Appendix: Response of the relative ageing spread to sheet width, stress and step statistics

A.1 Question

A nanosheet transistor has n stacked sheets of width w and thickness t under a gate of length L that surrounds each sheet. Bias-temperature stress leaves charged defects in the gate dielectric, and these shift the threshold voltage. Across many nominally identical devices the shift has mean μ and standard deviation σ, and its relative spread is r = σ/μ. How do μ, σ and r respond, in sign and size, to each of the following changes, made one at a time?

(a) The sheet width is doubled.
(b) The sheet width is halved.
(c) The total sheet width n·w is kept, but divided among twice as many sheets.
(d) The stress is prolonged until the areal defect density has doubled.
(e) The steps caused by single defects, exponentially distributed at first, become equal, with the same mean.

A.2 Premises and result

Shifts are counted as positive magnitudes. Each sheet has a rectangular cross-section and is gated on all four faces, so the total gate area is

A = 2 n L (w + t).

In the notation of a planar device, A = W L with the effective width W = 2n(w + t). Four premises define the model:

1. The number N of charged defects in a device follows a Poisson distribution with mean λ = D A. The areal density D is the same on all faces.
2. Each defect adds a positive step to the shift. The steps are independent of one another and of N.
3. The steps are exponentially distributed with mean h.
4. The mean step is h = h0/A, where h0 does not depend on the geometry.

An exponential distribution of mean h has variance h². For a given N the shift therefore has mean N h and variance N h². Averaging over N gives

μ = λ h = D h0.

By the law of total variance, σ² is the mean of the conditional variance plus the variance of the conditional mean:

σ² = λ h² + λ h² = 2 λ h².

The first term comes from the unequal steps, the second from the fluctuating number of defects. Division by μ² = λ² h² gives

r = √(2/λ) = √(2/(D A)).

At fixed D and h0, the mean shift is independent of area, while r grows as the inverse square root of the area when the area shrinks.

A.3 Reference device

The model device has n = 3, w = 20 nm, t = 5 nm and L = 15 nm. The assumed defect density is D = 0.01 nm⁻², and the assumed step constant is h0 = 5 V nm². Then

A = 2250 nm²
λ = 22.5
h = 2.22 mV
μ = 50 mV
σ = 14.9 mV
r = 0.298

All numbers below belong to this model device and its modifications.

A.4 Change (a): sheet width doubled

Reasoning. A wider sheet collects more defects, but each of them causes a smaller step. The two effects cancel in μ. They do not cancel in r, which depends on the mean number of defects alone: with more defects, r falls. The side faces keep their height t, so the area grows by less than a factor of 2. The factor multiplying r must therefore lie between 1/√2 and 1.

Calculation. The area ratio is

A′/A = (2w + t)/(w + t) = 2 − t/(w + t) = 1.80.

The relative spread is multiplied by √(A/A′) = 0.745 and becomes r = 0.222, a fall of 25.5 %. Since μ remains 50 mV, σ falls by the same factor, to 11.1 mV.

A.5 Change (b): sheet width halved

Reasoning. The signs are reversed: fewer defects with larger steps leave μ unchanged and raise r. The side faces again keep their height, so more than half of the area remains, and r rises by a factor between 1 and √2.

Calculation. The area ratio is

A′/A = (w/2 + t)/(w + t) = 1/2 + t/(2(w + t)) = 0.600.

The relative spread is multiplied by 1.29 and becomes r = 0.385, with σ = 19.2 mV.

Halving is not the mirror image of doubling. The identity

(2w + t)(w/2 + t) = (w + t)² + w t/2

shows that the product of the two area ratios exceeds 1. The product of the two spread factors is therefore below 1; here it is 0.962.

The same area law tells how wide a sheet must be to halve r. The area must grow fourfold, so w′ + t = 4(w + t), or w′ = 4w + 3t = 95 nm. This is more than four times the original width, because the side faces do not grow.

A.6 Change (c): the same total width in twice as many sheets

Reasoning. The top and bottom faces keep their total area, since n·w is fixed. The number of side faces doubles, and with it their total area. The whole gate area thus increases, so r falls although no sheet width has been added in total. The mean shift stays the same.

Calculation. With 2n sheets of width w/2,

A′/A = 2(w/2 + t)/(w + t) = 1 + t/(w + t) = 1.20.

The relative spread is multiplied by 0.913 and becomes r = 0.272, with σ = 13.6 mV. Narrowing the sheets in (b) raised r because the gate area fell; here the added sheets more than restore that area.

The plot below shows r against the sheet width w for the original number of sheets and for twice as many, with exponentially distributed steps and with t = 5 nm, L = 15 nm and D = 0.01 nm⁻² held fixed. Changes (a) and (b) move along the upper curve, which is steeper towards narrow sheets. Change (c) leads from the upper curve at the reference width to the lower curve at half that width, where r is slightly smaller than at the start.

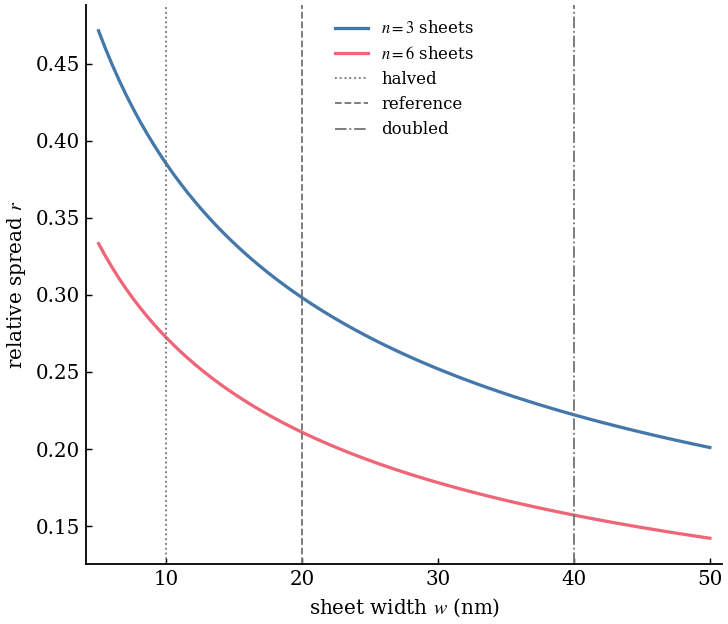

A.7 Change (d): defect density doubled by longer stress

Reasoning. The geometry is unchanged, so each defect still causes the same mean step. Twice as many defects on average double μ. The standard deviation also grows, but as the square root of the mean number. The absolute spread therefore rises while the relative spread falls.

Calculation. Replacing D by 2D in the formulas gives

μ′ = 2μ = 100 mV
σ′ = √2 σ = 21.1 mV
r′ = r/√2 = 0.211

A fall in r is thus compatible with a larger device-to-device difference in millivolts.

A.8 Change (e): equal steps

Reasoning. The mean step and the mean number of defects are unchanged, so μ is unchanged. Equal steps remove the first of the two terms in σ², and the term from the fluctuating number remains. The two terms were equal, so the variance halves, and both σ and r fall by a factor of √2.

Calculation. With N equal steps the shift is N h, hence σ² = λ h² and

r′ = √(1/λ) = 0.211, σ′ = 10.5 mV.

The inverse-square-root dependence on area survives this change, since λ = D A still holds; the numerator under the root changes from 2 to 1.

Changes (d) and (e) lead to the same relative spread, because 2/(2λ) = 1/λ. They differ in the absolute spread: σ in (d) is twice that in (e), as is the mean shift. A value of r by itself therefore does not reveal whether the defects have become more numerous or their steps more uniform; μ separates the two cases.